# Arrival energy of an injected electron with linear energy loss

## Question

The tunnel oxide of a flash cell is modelled as a uniform layer between a cathode at $x=0$ and an anode at $x=d$. The oxide field has the uniform magnitude $F$ and pushes electrons towards the anode. An electron tunnels from a cathode level that lies an energy $\phi$ below the oxide conduction band edge at $x=0$. It leaves the barrier at rest and then loses energy to the oxide at the rate $E/\lambda_e$ per unit length, where $E$ is its energy above the local oxide band edge.

(a) Find the point where the electron leaves the barrier, and the condition for it to lie inside the oxide. (3 marks)

(b) Derive the arrival energy from the local energy balance. (5 marks)

(c) Derive it again from a model of random loss events, without solving a differential equation. (7 marks)

(d) State what each derivation assumes. (3 marks)

(e) Evaluate the result for a thickness of 10 nm and a field of 9 MV/cm. Take an assumed barrier $\phi$ of 3 eV and an assumed energy-loss length $\lambda_e$ of 3 nm. Find also the energy left in the oxide and the response to a small change of field. (6 marks)

**Result to be shown.** For $qFd>\phi$,

$$E(d)=qF\lambda_e\left[1-\exp\left(-\frac{d-\phi/(qF)}{\lambda_e}\right)\right].$$

**Conventions.** The elementary charge $q$ is positive, so the electron carries $-q$. The barrier $\phi$ is an energy, and $\phi/(qF)$ is therefore a length. The position $x$ is measured from the cathode towards the anode, against the field direction. The energy $E(d)$ is counted from the oxide conduction band edge at the anode interface.

## (a) Where the free path begins

Put the zero of total energy at the cathode level from which the electron starts. In a uniform field the oxide band edge falls linearly:

$$E_c(x)=\phi-qFx .$$

Tunnelling is taken as elastic, so the total energy remains zero up to the exit from the barrier. The motion parallel to the interface is taken to carry no energy. The electron then leaves the barrier where the band edge has come down to its total energy, $E_c(x_t)=0$, which gives

$$x_t=\frac{\phi}{qF}.$$

At this point the energy above the band edge is zero, which is the meaning of "at rest" here:

$$E(x_t)=0 .$$

The exit lies inside the oxide if $x_t<d$, that is, if $qFd>\phi$. The remaining distance to the anode is

$$L=d-x_t=d-\frac{\phi}{qF}.$$

Both derivations start from $E=0$ and cover this distance $L$. The part of the oxide before $x_t$ contributes no energy above the band edge, because there the electron is still under the barrier.

## (b) First derivation: local energy balance

**Balance.** Let $z=x-x_t$ be the distance covered since the exit. Without losses the total energy $E+E_c$ would be constant, and $E$ would grow by $-dE_c/dx=qF$ per unit length. Subtracting the loss rate gives

$$\frac{dE}{dz}=qF-\frac{E}{\lambda_e},\qquad E(0)=0 .$$

**Ceiling.** The right-hand side vanishes at

$$E_\infty=qF\lambda_e .$$

The balance can be written with this energy as

$$\frac{dE}{dz}=\frac{E_\infty-E}{\lambda_e}.$$

The slope is positive for $0\le E<E_\infty$. The electron starts at the lower end of this interval, so its energy rises with distance and can serve as the independent variable.

**Distance needed for a given energy.** Inverting the slope and integrating from the exit gives the distance $\ell(E)$ after which the energy $E$ is reached:

$$\ell(E)=\int_0^E\frac{\lambda_e\,d\varepsilon}{E_\infty-\varepsilon}
=\lambda_e\ln\frac{E_\infty}{E_\infty-E}.$$

This function starts at zero, increases continuously and grows without bound as $E\to E_\infty$. Every finite distance therefore belongs to one energy below $E_\infty$, and the ceiling is not reached in an oxide of finite thickness.

**Inversion.** At the anode the distance covered is $L$. Setting $\ell(E)=L$ gives

$$\frac{E_\infty-E}{E_\infty}=e^{-L/\lambda_e},$$

and hence

$$E=E_\infty\left(1-e^{-L/\lambda_e}\right).$$

Inserting $E_\infty=qF\lambda_e$ and $L=d-\phi/(qF)$ yields the stated result.

**Check by substitution.** With $E(z)=qF\lambda_e(1-e^{-z/\lambda_e})$ the left-hand side of the balance is $qF\,e^{-z/\lambda_e}$. The right-hand side is $qF-qF(1-e^{-z/\lambda_e})$, which is the same expression. The initial value $E(0)=0$ is also met.

## (c) Second derivation: random loss events

**Model.** The electron advances steadily towards the anode and meets loss events at random positions. The number of events in a length $s$ follows a Poisson distribution with mean $\nu s$, and the numbers in separate lengths are independent. Each event removes the same fraction $f$ of the energy above the band edge, with $0<f<1$, so that $E$ becomes $(1-f)E$. Between events the electron gains $qF$ per unit length.

At energy $E$ the mean loss per unit length is $\nu fE$. It equals the required rate $E/\lambda_e$ if

$$\nu f=\frac1{\lambda_e}.$$

**Following each portion of energy.** Let $s$ be the distance to the anode, and let $N(s)$ be the number of events within the last length $s$ of the path. The portion $qF\,ds$ gained at distance $s$ from the anode passes through $N(s)$ events. Each event multiplies the whole energy by $1-f$, and therefore multiplies every earlier portion by $1-f$. The portion arrives as $(1-f)^{N(s)}qF\,ds$. Since the electron starts with $E=0$, the arrival energy is the sum of these portions:

$$E=qF\int_0^L(1-f)^{N(s)}\,ds .$$

A path with a single event at distance $s_1$ from the anode confirms this bookkeeping. Just before the event the energy is $qF(L-s_1)$. At the anode it is $(1-f)qF(L-s_1)+qFs_1$, as the integral gives.

**Mean surviving fraction.** The Poisson average is an exponential series:

$$\left\langle(1-f)^{N(s)}\right\rangle
=\sum_{n=0}^{\infty}e^{-\nu s}\frac{(\nu s)^n}{n!}(1-f)^n
=e^{-\nu s}e^{\nu s(1-f)}=e^{-\nu fs}=e^{-s/\lambda_e}.$$

**Mean arrival energy.** The integrand lies between 0 and 1, so the average may be taken under the integral:

$$\langle E\rangle=qF\int_0^Le^{-s/\lambda_e}\,ds
=qF\lambda_e\left(1-e^{-L/\lambda_e}\right).$$

With $L=d-\phi/(qF)$ this is the stated result, now for the mean energy. The fraction $f$ has dropped out: rare large losses and frequent small ones give the same mean if $\nu f$ is the same.

**From the mean to a definite energy.** The stated loss law assigns one definite energy to each position. It is recovered when the losses become small and frequent, $f\to0$ with $\nu f=1/\lambda_e$ held fixed. The proof below uses the mean square of $E$.

Take two distances $s<t$ from the anode. The events within $t$ are those within $s$ plus an independent number $M$ in the length $t-s$, so

$$(1-f)^{N(s)+N(t)}=(1-f)^{2N(s)}(1-f)^{M}.$$

The Poisson average of the first factor follows from the same series with $(1-f)^2$ in place of $1-f$. Since $1-(1-f)^2=f(2-f)$, it is $e^{-(2-f)s/\lambda_e}$. The second factor averages to $e^{-(t-s)/\lambda_e}$. Their product is

$$\left\langle(1-f)^{N(s)+N(t)}\right\rangle=e^{-[(1-f)s+t]/\lambda_e}.$$

The square of the integral for $E$ is a double integral, symmetric in $s$ and $t$. It is twice the integral over $s<t$:

$$\langle E^2\rangle=2(qF)^2\int_0^Ldt\int_0^tds\;e^{-[(1-f)s+t]/\lambda_e}.$$

With $a=L/\lambda_e$ the two elementary integrations give

$$\langle E^2\rangle=\frac{2E_\infty^2}{1-f}\left[1-e^{-a}-\frac{1-e^{-(2-f)a}}{2-f}\right].$$

For $f\to0$ this becomes

$$E_\infty^2\left[2(1-e^{-a})-(1-e^{-2a})\right]=E_\infty^2(1-e^{-a})^2=\langle E\rangle^2 .$$

The variance $\langle E^2\rangle-\langle E\rangle^2$ therefore tends to zero, and the arrival energy becomes the definite value $qF\lambda_e(1-e^{-L/\lambda_e})$.

The same argument holds at any distance $z$ from the exit, with $z$ in place of $L$. The loss rate in this limit is the gain rate minus the growth rate of the energy:

$$qF-\frac{d}{dz}\left[qF\lambda_e(1-e^{-z/\lambda_e})\right]
=qF(1-e^{-z/\lambda_e})=\frac{E(z)}{\lambda_e}.$$

The limit thus obeys the loss law of the question, and the second derivation is complete.

## (d) What each route assumes

**Both routes** use these premises:

- The oxide field is uniform, and the band edge is a straight line without image-force rounding or trapped charge.
- Tunnelling is elastic, and the electron leaves the barrier with $E=0$.
- The exit lies inside the oxide, $qFd>\phi$.
- The length $\lambda_e$ depends neither on energy nor on position.
- The electron proceeds to the anode without being captured or turned back.

**The first route** assumes in addition that the energy is a smooth function of position and that the loss law holds at every point. It makes no statement about the mechanism of the losses. Its outcome is one definite energy.

**The second route** assumes independent loss events with a constant mean number per unit length, each removing the same fraction of the energy. It does not assume a smooth energy along the path. Its outcome is the mean energy for any $f$ between 0 and 1, and the definite energy in the limit $f\to0$.

The two outcomes agree because the loss is proportional to $E$. The average of $E/\lambda_e$ is then $\langle E\rangle/\lambda_e$, so the mean energy obeys the same balance as a single smooth energy. No effective mass enters either derivation.

## (e) Evaluation

The barrier and the loss length are assumed, so the following energies belong to the model oxide.

**Exit point.** The field supplies $qF$ = 0.900 eV/nm. The exit lies at $x_t$ = 3.33 nm, which is inside the oxide. The distance left to the anode is $L$ = 6.67 nm, or 2.22 loss lengths.

**Arrival energy.** The ceiling is $E_\infty=qF\lambda_e$ = 2.70 eV, and the factor $1-e^{-L/\lambda_e}$ is 0.892. The product is

$E(d)$ = **2.41 eV** above the oxide band edge at the anode.

**Two bounds.** For $a>0$,

$$1-e^{-a}=\int_0^ae^{-u}\,du<a ,$$

so the arrival energy is smaller than the loss-free value $qFL=qFd-\phi$, here 6 eV. It is also smaller than $E_\infty$. The first bound is approached for $\lambda_e\gg L$ and the second for $\lambda_e\ll L$.

**Energy left in the oxide.** Integrating the balance of part (b) from the exit to the anode gives

$$Q=\int_0^L\frac{E}{\lambda_e}\,dz=qFL-E(d)=qFd-\phi-E(d).$$

The electron leaves $Q$ = 3.59 eV in the oxide.

The plot below shows the arrival energy and its two bounds against the oxide thickness, at a fixed field of 9 MV/cm, with $\phi$ = 3 eV and $\lambda_e$ = 3 nm. Just beyond the exit point the arrival energy follows the loss-free line, and in thicker oxides it levels off towards the ceiling. The vertical gap between the loss-free line and the arrival energy is $Q$, which grows with thickness.

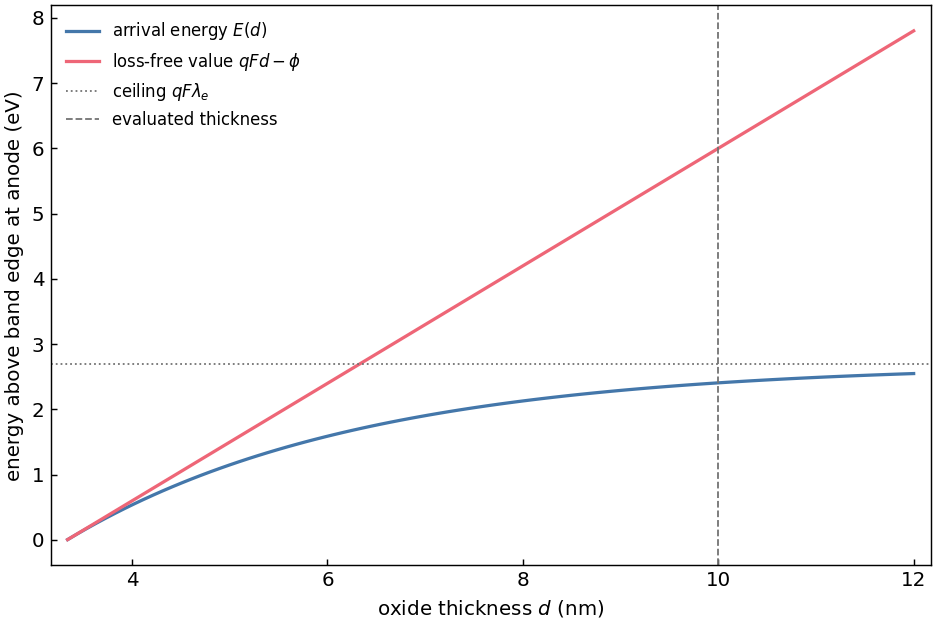

**Small change of field.** At fixed $d$, $\phi$ and $\lambda_e$, the field acts through the prefactor and through the exit point. The product rule, with $dL/dF=\phi/(qF^2)$, gives

$$F\frac{dE(d)}{dF}=E(d)+\phi\,e^{-L/\lambda_e}.$$

The second term is positive, so the arrival energy responds more than proportionally to the field: a higher field also moves the exit towards the cathode and lengthens the free path. The right-hand side is 2.73 eV. To first order, a field increase of one percent raises the arrival energy by 27.3 meV.

**Spread in the random model.** For an assumed fraction $f$ of 0.1, the mean number of events on the free path is $\nu L=L/(f\lambda_e)$ = 22.2. The mean arrival energy is again 2.41 eV, and the formula for $\langle E^2\rangle$ gives a standard deviation of 0.498 eV.